Dear colleague,

One orbital flip in the spin-orbital antiferromagnet defined below moves exactly as one hole in a $t$–$J$ model. I prove this first, for a lattice of any dimension. I then turn to a chain, where the flip splits into a spinon and an orbiton, derive the lower edge of their continuum, and work out the energies for a model of Ca₂CuO₃.

## 1. Premises and conventions

Take a periodic lattice of $L$ sites with $z$ neighbours each, and hence $N_b=zL/2$ bonds. Every site holds one electron, with spin $\mathbf S_j$, in one of two orbitals $a$ and $b$. The orbital is described by a pseudospin $\mathbf T_j$, with $T_j^z=-\tfrac12$ for $a$ and $T_j^z=+\tfrac12$ for $b$. Both $\mathbf S_j$ and $\mathbf T_j$ are dimensionless spin-$\tfrac12$ operators. The raising operator $T_j^+$ lifts the electron from $a$ to $b$ and leaves its spin alone; I call the result a flip. The Hamiltonian is

$$H=4J\sum_{\langle ij\rangle}\left(\mathbf S_i\cdot\mathbf S_j+\tfrac14\right)\left(\mathbf T_i\cdot\mathbf T_j+\tfrac14\right)+E_z\sum_j\left(T_j^z+\tfrac12\right).\tag{1}$$

Each bond is counted once. The constant $\tfrac12$ in the last sum sets the orbital energy of $a$ to zero. My premises are these:

1. Equation (1) is the whole Hamiltonian, with nearest-neighbour bonds and $J>0$.
2. The orbital splitting satisfies $E_z>2zJ$.
3. The temperature is zero, and your probe creates a single flip.

Section 5 adds a fourth premise, which is an approximation, and Section 7 gives the results for the chain that hold without it.

With $|G\rangle$ the ground state and $E_G$ its energy, the orbital spectrum is defined as

$$O(k,\omega)=\sum_f\left|\langle f|T_k^+|G\rangle\right|^2\delta(\omega-E_f+E_G),\qquad T_k^+=\frac1{\sqrt L}\sum_j e^{ik\cdot r_j}\,T_j^+ .\tag{2}$$

Here $f$ runs over the eigenstates of $H$, and $\omega$ is the energy transferred. Positions $r_j$ are measured in units of the lattice spacing $d$, so $k$ is dimensionless and the momentum transferred is $\hbar k/d$.

## 2. The ground state

The product $\mathbf S_i\cdot\mathbf S_j$ equals $\tfrac14$ on the triplet, which is symmetric in the two spins, and $-\tfrac34$ on the singlet, which is antisymmetric. Therefore

$$P^s_{ij}=2\,\mathbf S_i\cdot\mathbf S_j+\tfrac12$$

is $+1$ on symmetric states and $-1$ on antisymmetric ones: it exchanges the two spins. In the same way $P^t_{ij}=2\,\mathbf T_i\cdot\mathbf T_j+\tfrac12$ exchanges the two orbitals. Each bracket in the bond term of (1) is half an exchange operator, and the two halves cancel the factor 4:

$$H=J\sum_{\langle ij\rangle}P^s_{ij}P^t_{ij}+E_zN,\qquad N=\sum_j n_j,\qquad n_j=T_j^z+\tfrac12 .\tag{3}$$

The product $P^s_{ij}P^t_{ij}$ exchanges the entire contents of two sites. It follows that the numbers of electrons in the four states $a{\uparrow}$, $a{\downarrow}$, $b{\uparrow}$, $b{\downarrow}$ are separately conserved, and so is the number of flips $N$.

For $N=0$ all orbitals are alike and $P^t_{ij}=1$. The Hamiltonian reduces to

$$H_s=J\sum_{\langle ij\rangle}P^s_{ij}=2J\sum_{\langle ij\rangle}\left(\mathbf S_i\cdot\mathbf S_j+\tfrac14\right),\tag{4}$$

a Heisenberg antiferromagnet with exchange constant $2J$.

To see that the ground state lies in this sector, note that $1-P^t_{ij}$ is twice the projector on the orbital singlet. The operator $n_i+n_j$ equals 1 on that singlet and is non-negative on the other orbital states, so

$$0\le 1-P^t_{ij}\le 2(n_i+n_j).$$

Since $P^s_{ij}$ commutes with $1-P^t_{ij}$ and has eigenvalues $\pm1$,

$$P^s_{ij}P^t_{ij}=P^s_{ij}-P^s_{ij}\left(1-P^t_{ij}\right)\ge P^s_{ij}-2(n_i+n_j).$$

Summing over bonds counts each site $z$ times and gives

$$H\ge H_s+(E_z-2zJ)\,N .\tag{5}$$

By premise 2, every state with a flip lies above the lowest level of $H_s$. Thus $|G\rangle$ is ferro-orbital, with every electron in $a$, and its spins are in the ground state of the antiferromagnet (4).

## 3. One flip is one hole

A basis state with $N=1$ is specified by the site $j$ of the flip, the spin $\sigma$ of the electron there, and the spins $\{s\}$ of the other $L-1$ electrons. There are two kinds of bond.

On a bond that does not touch the flip, both orbitals are $a$, and the bond operator is $2J(\mathbf S_i\cdot\mathbf S_l+\tfrac14)$ as in (4).

On a bond between the flip at $j$ and a neighbour $i$ with spin $s$,

$$JP^s_{ij}P^t_{ij}\,|b\sigma\rangle_j\,|as\rangle_i=J\,|as\rangle_j\,|b\sigma\rangle_i .\tag{6}$$

The flip moves to $i$ with amplitude $+J$, whether $s$ and $\sigma$ are parallel or not. It takes its own spin along, and the spin $s$ moves back to the site that the flip has left.

Neither kind of bond changes $\sigma$, and no matrix element depends on it. The one-flip sector therefore consists of two identical copies, one for each $\sigma$. Within a copy, the flip is a site from which the spin of an $a$ electron is missing.

Compare this with the $t$–$J$ model,

$$H_{tJ}=-t\sum_{\langle ij\rangle,s}\left(c^\dagger_{is}c_{js}+c^\dagger_{js}c_{is}\right)+J_x\sum_{\langle ij\rangle}\left(\mathbf S_i\cdot\mathbf S_j-\tfrac14\nu_i\nu_j\right),\tag{7}$$

where $c_{js}$ annihilates a fermion, $\nu_j$ is the occupation of site $j$, and the Hamiltonian is projected on states without doubly occupied sites. To fix the fermion signs, start from a filled configuration and define the one-hole states by

$$|F\rangle=c^\dagger_{1s_1}c^\dagger_{2s_2}\cdots c^\dagger_{Ls_L}|0\rangle,\qquad |j;\{s\}\rangle=c_{js_j}|F\rangle .$$

The second state is $(-1)^{j-1}$ times the ordered product with site $j$ left out. It does not depend on the removed spin $s_j$, which I may choose freely. Let the neighbour $i$ carry spin $s$, and choose $s_j=s$. One anticommutation then gives

$$-t\,c^\dagger_{js}c_{is}\,c_{js}|F\rangle=+t\,c_{is}\,c^\dagger_{js}c_{js}|F\rangle=+t\,c_{is}|F\rangle .$$

The result has the hole at $i$ and the spin $s$ at $j$, with amplitude $+t$. This is the move (6), sign included, if $t=J$.

For the exchange term, the bond operator of the $a$ electrons can be written so that it vanishes next to the hole:

$$2J\left(\mathbf S_i\cdot\mathbf S_l+\tfrac14\nu_i\nu_l\right)=2J\left(\mathbf S_i\cdot\mathbf S_l-\tfrac14\nu_i\nu_l\right)+J\nu_i\nu_l .$$

Wherever the hole sits, it empties one end of $z$ bonds, so the last term sums to the constant $J(N_b-z)$. All matrix elements now agree, and for each $\sigma$

$$\boxed{\,H\big|_{N=1}=H_{tJ}+E_z+J(N_b-z),\qquad t=J,\qquad J_x=2J\,}\tag{8}$$

The same rewriting with no hole gives $H_s=H_{tJ}+JN_b$. Excitation energies in the two models therefore differ by $E_z-zJ$.

The equivalence extends to the spectral weights. Acting on a configuration with spin $\sigma$ at site $j$, $T_j^+$ produces the state that corresponds to $c_{j\sigma}|F\rangle$, in the copy labelled $\sigma$. The two copies are orthogonal, so their intensities add:

$$O(k,\omega)=\sum_\sigma A_\sigma\!\left(k,\;\omega-E_z+zJ\right).\tag{9}$$

Here $A_\sigma$ is the hole spectral function of (7), defined as in (2) with $c_{j\sigma}$ in place of $T_j^+$ and with energies measured from the undoped ground state. Your orbital spectrum is thus the electron-removal spectrum of the $t$–$J$ model, shifted rigidly in energy.

## 4. The chain seen from the flip

From here on the lattice is a ring with $z=2$ and even $L\ge4$. Let $R$ translate everything by one site to the right; a state of momentum $K$ has $R=e^{-iK}$. I drop the label $\sigma$ and list the $M=L-1$ remaining spins in the order in which they follow the flip. In the state $|j;s_1\dots s_M\rangle$, the spin $s_m$ sits on site $j+m$, counted modulo $L$.

When the flip hops to $j+1$, the spin $s_1$ moves to site $j$, which is the last place in the new list. The list undergoes the cyclic shift

$$C\,|s_1s_2\dots s_M\rangle=|s_2\dots s_Ms_1\rangle .$$

A hop to $j-1$ applies $C^{-1}$. Hopping therefore preserves the cyclic order of the spins, and this is the property of the chain on which the separation rests. For any state $\chi$ of the $M$ spins,

$$H|j;\chi\rangle=E_z|j;\chi\rangle+J|j+1;C\chi\rangle+J|j-1;C^{-1}\chi\rangle+J\sum_{m=1}^{M-1}|j;P^s_{m,m+1}\chi\rangle .$$

The translation $R$ raises $j$ by one and leaves the list unchanged. The states of total momentum $K$ are consequently

$$|K;\chi\rangle=\frac1{\sqrt L}\sum_j e^{iKj}\,|j;\chi\rangle .$$

Shifting the summation index in the two hopping terms produces the factors $e^{-iK}$ and $e^{iK}$. At fixed $K$, the Hamiltonian acts on $\chi$ as

$$H_K=E_z+J\left(e^{-iK}C+e^{iK}C^{-1}\right)+H_r-JP^s_{M,1},\qquad H_r=J\sum_{m=1}^{M}P^s_{m,m+1},\tag{10}$$

with $M+1$ identified with 1. I have added and subtracted the bond between $s_M$ and $s_1$, the two spins on either side of the flip. This makes $H_r$ the Hamiltonian of a closed Heisenberg ring of $M$ spins.

The ring Hamiltonian commutes with $C$, so the two have common eigenstates:

$$H_r\chi=E_r\chi,\qquad C\chi=e^{iQ}\chi .$$

Since $C$ shifts the spin pattern to the left, $Q$ is the momentum of the spin ring in the convention used for $R$. On such a state the hopping term of (10) is the number $2J\cos(K-Q)$. The flip carries the momentum $K-Q$ that the spins do not. The one term of (10) that transfers momentum between them is the missing bond, $-JP^s_{M,1}$.

## 5. Spinon and orbiton

I now add the fourth premise:

4. The missing bond $JP^s_{M,1}$ is replaced by its average over the $M$ cyclic shifts, which is $H_r/M$, and the spin ring is taken in its one-spinon band, specified below.

The replacement amounts to writing $H_K=H_K^{\rm sep}+V$ and dropping $V$, where

$$H_K^{\rm sep}=E_z+J\left(e^{-iK}C+e^{iK}C^{-1}\right)+\left(1-\frac1M\right)H_r,\qquad V=\frac{H_r}{M}-JP^s_{M,1}.\tag{11}$$

The common eigenstates of $H_r$ and $C$ diagonalise $H_K^{\rm sep}$, with eigenvalues

$$E(K,Q)=E_z+2J\cos(K-Q)+\left(1-\frac1M\right)E_r .\tag{12}$$

For $E_G$ and $E_r$ I use the Bethe-ansatz solution of the spin-$\tfrac12$ Heisenberg ring (Hulthén; des Cloizeaux and Pearson; Faddeev and Takhtajan). I write its results for the Hamiltonian (4), with exchange $2J$, and up to energy terms that vanish as $L\to\infty$.

The ground state of the even ring is a singlet, with energy and momentum

$$E_G=L\epsilon,\qquad \epsilon=J(1-2\ln2),\qquad K_0=\frac{\pi L}{2}\pmod{2\pi}.$$

The energy per bond $\epsilon$ is negative and equals −0.386 times $J$.

The odd ring of $M=L-1$ spins has a band of spin-$\tfrac12$ states containing one spinon, with

$$E_r=M\epsilon+\pi J\cos q,\qquad Q=K_0+\pi+q,\qquad -\frac\pi2\le q\le\frac\pi2 .$$

The spinon momentum $q$ is measured from the top of its band, and the spinon energy $\pi J\cos q$ vanishes at both ends.

From the definition (2), $RT_k^+R^{-1}=e^{-ik}T_k^+$, so your probe reaches states with $K=K_0+k$. Then $K-Q=k-q-\pi$, and the hopping energy becomes

$$2J\cos(K-Q)=-2J\cos(k-q).$$

The exchange energy, measured from the ground state, is

$$\left(1-\frac1M\right)(M\epsilon+\pi J\cos q)-L\epsilon\;\longrightarrow\;-2\epsilon+\pi J\cos q\qquad(L\to\infty),$$

because $M-1-L=-2$. The term $-2\epsilon$ is the cost of the two bonds that the flip removes from the antiferromagnet. Adding the parts gives the excitation energy

$$\omega(k,q)=E_0+\pi J\cos q-2J\cos(k-q),\qquad E_0=E_z-2\epsilon=E_z+2J(2\ln2-1).\tag{13}$$

This is spin-orbital separation. The energy is a sum of two dispersions whose momenta, $q$ and $p=k-q$, add up to the momentum transferred. The spinon, with energy $\pi J\cos q$, carries the spin $\tfrac12$ of the $a$ electrons. The orbiton, with energy $-2J\cos p$, carries the orbital excitation and the inert label $\sigma$. Since $T_k^+$ commutes with the total spin, the probe creates these two spins in their singlet combination, at the same energy (13).

Fixing $k$ leaves $q$ free, so the energies fill a continuum. The group velocities of the two particles are

$$v_s=-\frac{\pi Jd}{\hbar}\sin q,\qquad v_o=\frac{2Jd}{\hbar}\sin p .\tag{14}$$

## 6. The edges of the continuum

Expanding $\cos(k-q)$ in (13) gives

$$\omega(k,q)-E_0=J(\pi-2\cos k)\cos q-2J\sin k\,\sin q .\tag{15}$$

The coefficient $\pi-2\cos k$ is positive for every $k$, because $\pi>2$. Also $\cos q\ge0$ throughout the spinon band. The first term is therefore non-negative, and the second is at least $-2J|\sin k|$. Both limits are reached together, at $q=\pi/2$ when $\sin k\ge0$ and at $q=-\pi/2$ when $\sin k\le0$. The lower edge is

$$\boxed{\,\omega_-(k)=E_0-2J\,|\sin k|\,}\tag{16}$$

It has period $\pi$, minima at $k=\pm\pi/2$, and cusps at $k=0$ and $k=\pi$.

Along this edge the spinon sits at an end of its band and costs no energy, so the dispersion is that of the orbiton. The two ends differ in momentum by $\pi$. They give two shifted copies of the orbiton band, $-2J\cos(k\mp\pi/2)=\mp2J\sin k$, and the edge follows whichever is lower. The period is halved although the Hamiltonian has the period of one site.

By (14), the spinon on the edge has speed $\pi Jd/\hbar$, while the speed of the orbiton is at most $2Jd/\hbar$. The two therefore move apart at a relative speed of at least $(\pi-2)Jd/\hbar$.

For the upper edge, write the right side of (15) as $A\cos q+B\sin q$. Its maximum is $\sqrt{A^2+B^2}$, reached at $\tan q=B/A$, and this point lies inside the band because $A>0$. Hence the one-spinon continuum ends at

$$\omega_+(k)=E_0+J\sqrt{\pi^2+4-4\pi\cos k}.\tag{17}$$

Equations (13) to (17) hold under premises 1 to 4 for $L\to\infty$.

## 7. What holds without the fourth premise

Define the threshold $\omega_{\rm th}(k)$ as the lowest eigenvalue of the full $H_K$ at $K=K_0+k$, minus $E_G$. It refers to the energies of all one-flip states, whatever their weight in (2).

**The edge bounds the threshold from above.** In an eigenstate of $C$, all $M$ bonds of the spin ring have the same expectation value. Thus $J\langle P^s_{M,1}\rangle=E_r/M$ and $\langle V\rangle=0$. The energy (12) is then the expectation value of the full Hamiltonian in a state of momentum $K$, and the Rayleigh–Ritz principle gives

$$\omega_{\rm th}(k)\le\omega_-(k)\qquad(L\to\infty).\tag{18}$$

The size of the dropped term follows from $(P^s_{M,1})^2=1$:

$$\langle V^2\rangle=J^2-\left(\frac{E_r}{M}\right)^2\;\longrightarrow\;J^2-\epsilon^2 .\tag{19}$$

Under the full Hamiltonian, each spinon-orbiton state of Section 5 therefore has a root-mean-square energy spread of 0.922 times $J$ about its mean (13). You should read (16) as a variational edge, with a neglected coupling of order $J$.

**The threshold itself has period $\pi$.** Apply the twist of Lieb, Schultz and Mattis to all $L$ spins,

$$U=\exp\Big(i\theta\sum_{j=1}^{L}jS_j^z\Big),\qquad\theta=\frac{2\pi}{L}.$$

It leaves $N$ unchanged. Take a lowest one-flip state at momentum $K$. Because $H$ is invariant under spin rotations and $L$ is even, this state can be chosen with $S^z_{\rm tot}=0$. Translating $U$ gives

$$RUR^{-1}=U\,e^{-i\theta S^z_{\rm tot}}\,e^{2\pi iS_1^z}.$$

The last factor is $-1$ for a spin $\tfrac12$, and the one before it is 1 on the chosen state. Both $U$ and $U^\dagger$ therefore turn this state into one of momentum $K+\pi$.

In the Hamiltonian, the twist multiplies $S_j^+S_{j+1}^-$ by $e^{\pm i\theta}$, on the closing bond as on the others, and leaves $S_j^zS_{j+1}^z$ alone. Averaging over the two senses of the twist,

$$\tfrac12\left(U^\dagger HU+UHU^\dagger\right)-H=J(\cos\theta-1)\sum_j\left(S_j^+S_{j+1}^-+S_j^-S_{j+1}^+\right)P^t_{j,j+1}.$$

Each of the $L$ terms in the sum has norm 1. At least one of the two twisted states thus exceeds the original energy by no more than $JL(1-\cos\theta)\le2\pi^2J/L$. The same argument starting from $K+\pi$ gives the reverse inequality, so

$$\left|\omega_{\rm th}(k+\pi)-\omega_{\rm th}(k)\right|\le\frac{2\pi^2J}{L}.\tag{20}$$

For the infinite chain, the period $\pi$ follows from premises 1 to 3.

**The centre of gravity has period $2\pi$.** The states $T_j^+|G\rangle$ are orthonormal, so the spectrum (2) has unit total weight at each $k$. Its first moment is $\bar\omega(k)=\langle G|T_k^-(H-E_G)T_k^+|G\rangle$, with $T_k^-$ the adjoint of $T_k^+$. The diagonal elements of $H-E_G$ between these states are $E_z-2\epsilon$, since two bonds lose their exchange energy. The elements between neighbouring sites are $J\langle G|P^s_{j,j+1}|G\rangle=\epsilon$, since $P^t$ moves the flip while $P^s$ acts on the spins. The Fourier sum gives

$$\bar\omega(k)=E_z-2\epsilon\,(1-\cos k).\tag{21}$$

The centre of gravity rises monotonically from $k=0$ to $k=\pi$. At $k=\pi/2$ it equals $E_0$, so by (18) the threshold there lies at least $2J$ below it.

**At $k=0$ the spectrum is a single line.** The sum $\sum_jT_j^+$ commutes with every exchange of site contents in (3) and raises $N$ by one. Acting on $|G\rangle$, it creates an eigenstate of energy $E_G+E_z$, and

$$O(0,\omega)=\delta(\omega-E_z).\tag{22}$$

Hence $\omega_{\rm th}(0)\le E_z$, and by (20) the same holds at $k=\pi$ in the infinite chain. At the two cusps the threshold lies at least $2|\epsilon|$ below the variational edge (16).

## 8. Numbers for a model of Ca₂CuO₃

Represent one chain of Ca₂CuO₃ by an infinite ring with Hamiltonian (1), one site per copper ion and one excited orbital per site. The assumed parameters are $J=$ 0.1 eV, $E_z=$ 2 eV and $d=$ 0.4 nm. These are round values, and the results below belong to the model, not to the compound.

Premise 2 is met, since $E_z$ exceeds $4J=$ 0.40 eV. By (8), the flip moves as a hole with hopping $t=$ 0.10 eV in an antiferromagnet with exchange $J_x=$ 0.20 eV. The energy per bond is $\epsilon=$ −38.6 meV, which gives $E_0=$ 2.077 eV. Equations (16), (17) and (21) then yield:

| $k$ | lower edge $\omega_-$ (eV) | upper edge $\omega_+$ (eV) | centre of gravity $\bar\omega$ (eV) |
|---|---|---|---|
| $0$ | 2.077 | 2.191 | 2.000 |
| $\pi/4$ | 1.936 | 2.301 | 2.023 |
| $\pi/2$ | 1.877 | 2.450 | 2.077 |
| $3\pi/4$ | 1.936 | 2.554 | 2.132 |
| $\pi$ | 2.077 | 2.591 | 2.155 |

The two edge columns rest on premise 4, whose neglected coupling (19) has a root-mean-square size of 92 meV. The last column does not rest on it. At $k=0$ the full model puts all the weight in one line at 2.000 eV, which is 77 meV below the variational edge.

The momentum $k$ runs from $0$ to $2\pi$ in the plot of the edges (16) and (17) and the centre of gravity (21), drawn for $J=$ 0.1 eV and $E_z=$ 2 eV. The lower edge has period $\pi$, with cusps at $k=0$ and $k=\pi$, while the upper edge and the centre of gravity have period $2\pi$. Near $k=0$ the exact centre of gravity falls below the lower edge and reaches $E_z$, which shows you the error made by premise 4.

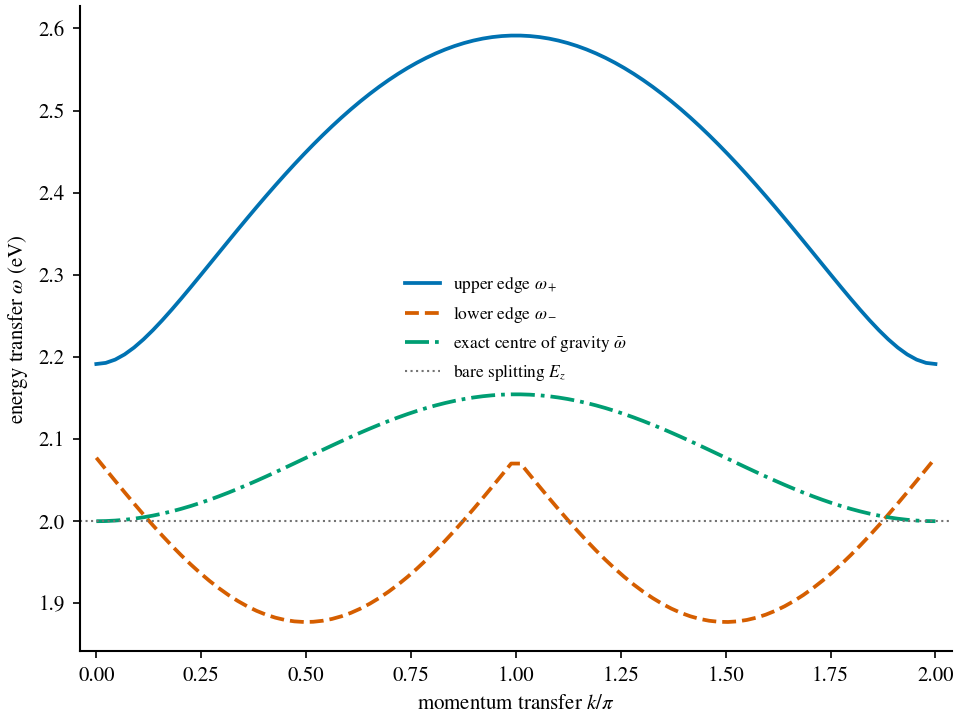

The edge repeats with a wave-number period $\pi/d=$ 7.85 nm⁻¹. Its minimum lies at $\pi/(2d)=$ 3.93 nm⁻¹, where (18) guarantees a one-flip state at or below 1.877 eV, at least 123 meV under the bare orbital splitting. At this minimum the separated state has $p=0$ and $q=\pi/2$: the orbiton is at rest, and the spinon leaves it at 191 km/s, one lattice spacing every 2.10 fs.